**Question: What limits the water carried up through a Marangoni drying zone, and how does the limit respond to changes?**

I pull an oxidised wafer, 300 mm in diameter, vertically out of a rinse bath at U = 5 mm/s. In the drying zone a surface-tension gradient exerts a stress τ = 0.5 Pa on the film surface, directed downwards. Starting from these conditions each time, what happens to the largest possible carry-over if I

(a) raise the speed to 10 mm/s,
(b) raise the stress to 1 Pa,
(c) use a 200 mm wafer, or
(d) include gravity in the zone, having neglected it in (a) to (c)?

**Answer**

Treat the water as a Newtonian liquid of assumed viscosity μ = 1 mPa·s. Take a thin, steady film with no slip at the wafer, no evaporation or condensation, and no capillary pressure gradient.

**The limit**

Let y be the distance from the wafer and count upward velocity as positive. Without gravity the shear stress is the same across the film, so μ du/dy = −τ and

u(y) = U − τy/μ.

Integrating over the thickness h gives the upward flux per unit width:

q = Uh − τh²/(2μ) = μU²/(2τ) − (τ/2μ)(h − μU/τ)².

The square cannot be negative, so q ≤ q₀ = μU²/(2τ). If the film above the zone moves rigidly with the wafer, its flux is U times its thickness, which is therefore at most

H = μU/(2τ).

Here q₀ = 0.0250 mm²/s and H = 5 µm per face.

**Reasoning first**

At the limit, the velocity profile is a triangle: U at the wafer, zero at y = μU/τ. Any liquid farther out moves down and reduces the flux.

(a) Doubling U doubles both sides of the triangle. The flux limit rises fourfold. Dividing by the doubled speed leaves twice the thickness.

(b) Doubling τ halves the distance at which the liquid stalls. Both limits halve.

(c) The diameter does not enter the triangle, so H stays put. The volume limit per face, HπD²/4, falls with the area, to 4/9.

(d) Gravity adds a downward shear stress ρg(h − y), which slows the liquid at every y > 0. The flux limit must fall.

**Now the numbers**

(a) H = 10 µm; q₀ = 0.100 mm²/s.

(b) H = 2.50 µm; q₀ = 0.0125 mm²/s.

(c) H = 5 µm still; the volume limit per face drops from 0.353 to 0.157 cm³.

(d) The flux becomes

q = Uh − τh²/(2μ) − ρgh³/(3μ).

Set h = xμU/τ and G = ρgμU/τ². Then

q/q₀ = 2x − x² − (2/3)Gx³.

The maximum lies where 1 − x − Gx² = 0, so

x = [√(1 + 4G) − 1]/(2G), and there q/q₀ = x(4 − x)/3.

With assumed values ρ = 1000 kg/m³ and g = 9.81 m/s², G = 0.196 and x = 0.856. The flux limit falls by 10 %, to 0.0224 mm²/s. The original bound q ≤ μU²/(2τ) thus still holds with gravity included; it is merely less tight.

All four results describe the ceiling. A film with h ≠ μU/τ in the gravity-free zone carries less than q₀, so the actual carry-over need not change by the same factor.

How much water does a film of a given thickness carry upwards, with and without gravity? The curves show q against h at the starting conditions, U = 5 mm/s, τ = 0.5 Pa and μ = 1 mPa·s. Without gravity the flux touches q₀ only at h = 10 µm and is smaller on either side; with gravity the peak is lower and lies at a thinner film, h = 8.56 µm.

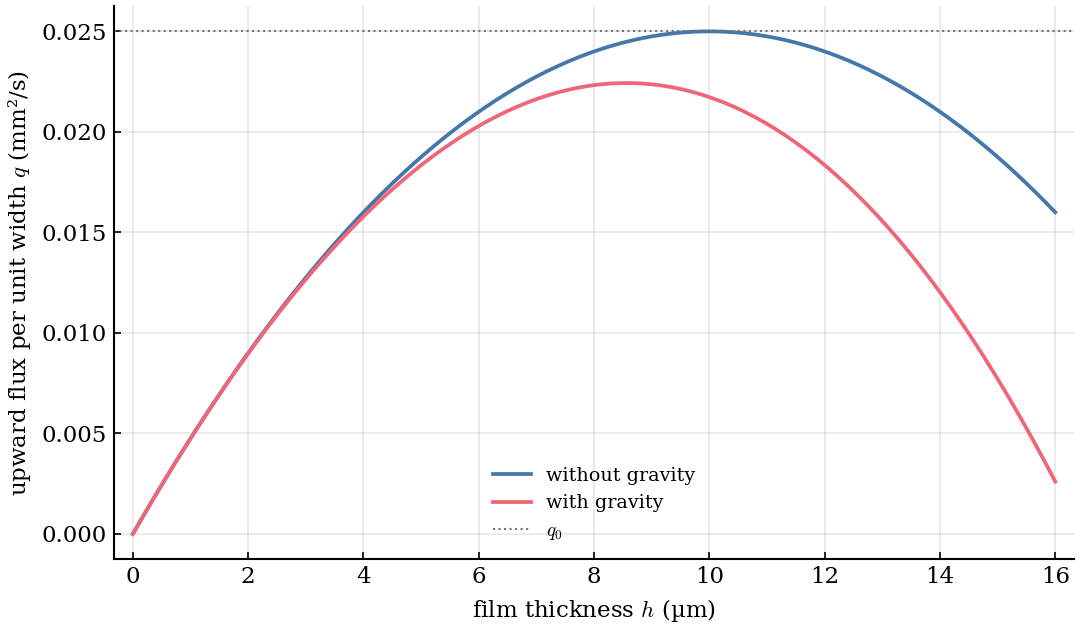

